NONLOCAL LONDON CORRECTION AND FOURFOLD LATTICE DISTORTION

Statement

Take a clean cubic BCS superconductor with an isotropic gap, straight vortices and mean induction B along [001]; x and y lie along [100] and [010]. SI units are used, and fields vary as exp(iK·r). To order K² in the kernel, point vortices give

b_K = B / [1 + λ²K² + λ²(n_xxyy K⁴ + D Kx²Ky²)],
D = 2n_xxxx − 6n_xxyy.

The fourfold term vanishes at n_xxxx = 3n_xxyy. At fixed lattice shape K² ∝ B, so the ratio of this term to λ²K² grows as B.

Premises

With ε² = Δ² + ħ²ω² at Matsubara frequency ω, the kernel is proportional to Σ_ω Δ²⟨v_i v_j / {ε[ε² + ħ²(v·K)²/4]}⟩. Expansion gives

μ₀ j_i = −λ⁻²(δ_ij − N_ij)a_j, N_ij = n_ijlm K_l K_m,
n_ijlm = (ħ²/4⟨vx²⟩)(Σε⁻⁵/Σε⁻³)⟨v_i v_j v_l v_m⟩.

Here a is the gauge-invariant vector potential, with curl a = b − s and s the vortex source; s_K = B for point vortices.

Wrong attempt (its result is false)

"Cubic symmetry removes N_xy. The correction is therefore

λ²(Kx²N_yy + Ky²N_xx) = λ²[n_xxyy K⁴ + 2(n_xxxx − n_xxyy)Kx²Ky²],

and the anisotropy cancels at n_xxxx = n_xxyy."

Symptom

On a spherical Fermi surface ⟨vx⁴⟩ = 3⟨vx²vy²⟩, so n_xxxx = 3n_xxyy. The attempt then leaves 4λ²n_xxyy Kx²Ky²: an isotropic metal would prefer certain directions.

Faulty line

"Cubic symmetry removes N_xy." It removes ⟨vx³vy⟩, but n_xyxy = n_xxyy survives, and N_xy = 2n_xxyy KxKy.

Mended derivation

To first order in N, a = −λ²(1 + N)μ₀j. Since μ₀j = i(Ky, −Kx)b_K, the curl equation becomes

b_K[1 + λ²(K² + Kx²N_yy + Ky²N_xx − 2KxKyN_xy)] = s_K.

Insert N_xx = n_xxxx Kx² + n_xxyy Ky², N_yy = n_xxyy Kx² + n_xxxx Ky² and N_xy. The correction is

n_xxyy(Kx⁴ + Ky⁴) + (2n_xxxx − 4n_xxyy)Kx²Ky² = n_xxyy K⁴ + D Kx²Ky²,

which proves the statement.

The correct and the wrong correction, each divided by n_xxyy K⁴, are compared as the direction of K turns from [100] to [010], with n_xxxx/n_xxyy held at 3 (spherical Fermi surface) or 4. At ratio 3 the correct result is the same in every direction, while the wrong one doubles on the diagonal. At ratio 4 both rise towards the diagonal, the wrong one by three times as much.

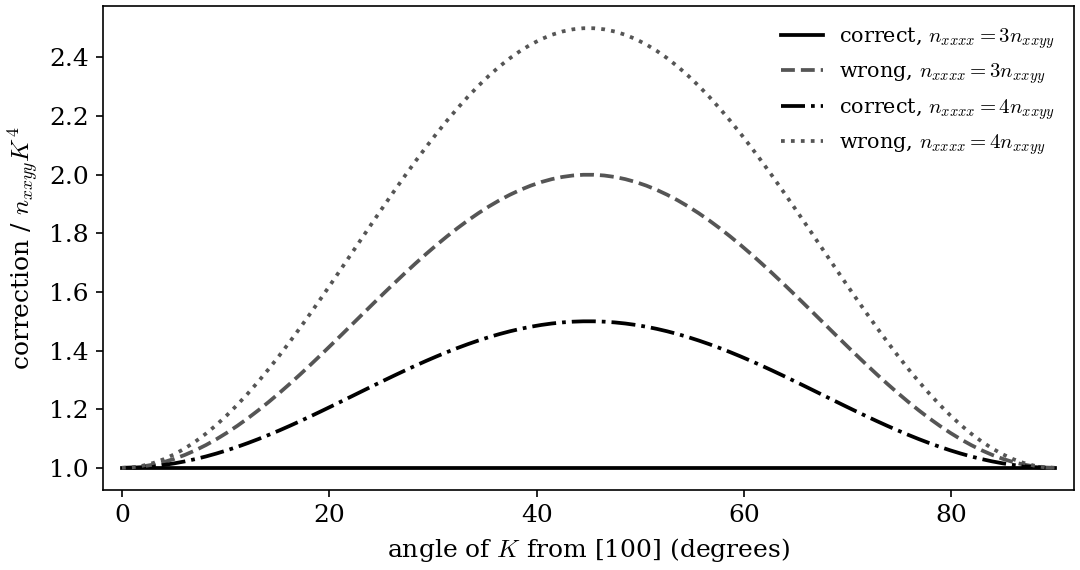

Size of the error

A cubic model superconductor stands in for V₃Si with field along [001]. At B = 0.5 T, assume λ = 100 nm, n_xxyy = 5 nm², n_xxxx = 20 nm² and Gaussian vortex cores, s_K = B exp(−w²K²/2), with assumed w = 6 nm. The model keeps the above denominator at every K. Field plus current energy gives the mean density

F = (B²/2μ₀) Σ_K exp(−w²K²) / [1 + λ²K² + λ²(n_xxyy K⁴ + D Kx²Ky²)].

Consider rhombic lattices with diagonals along x and y:

K = 2π√(B/Φ₀) ((h+k)√(s/2), (h−k)/√(2s)), Φ₀ = πħ/e,

where h and k are integers from −6 to 6 and s is now the shape parameter. The apex angle is 2 arctan(1/s). Minimise F over 1.05 ≤ s ≤ 2.2:

Correct: D = 10 nm², angle 61.42°.
Wrong: D = 30 nm², angle 64.74°.
D = 0: hexagonal, angle 60.00°.

The slip multiplies D by 3 and overstates the apex angle by 3.31°. In this model the fourfold term opens the hexagonal cell towards the square one, and the slip exaggerates that distortion.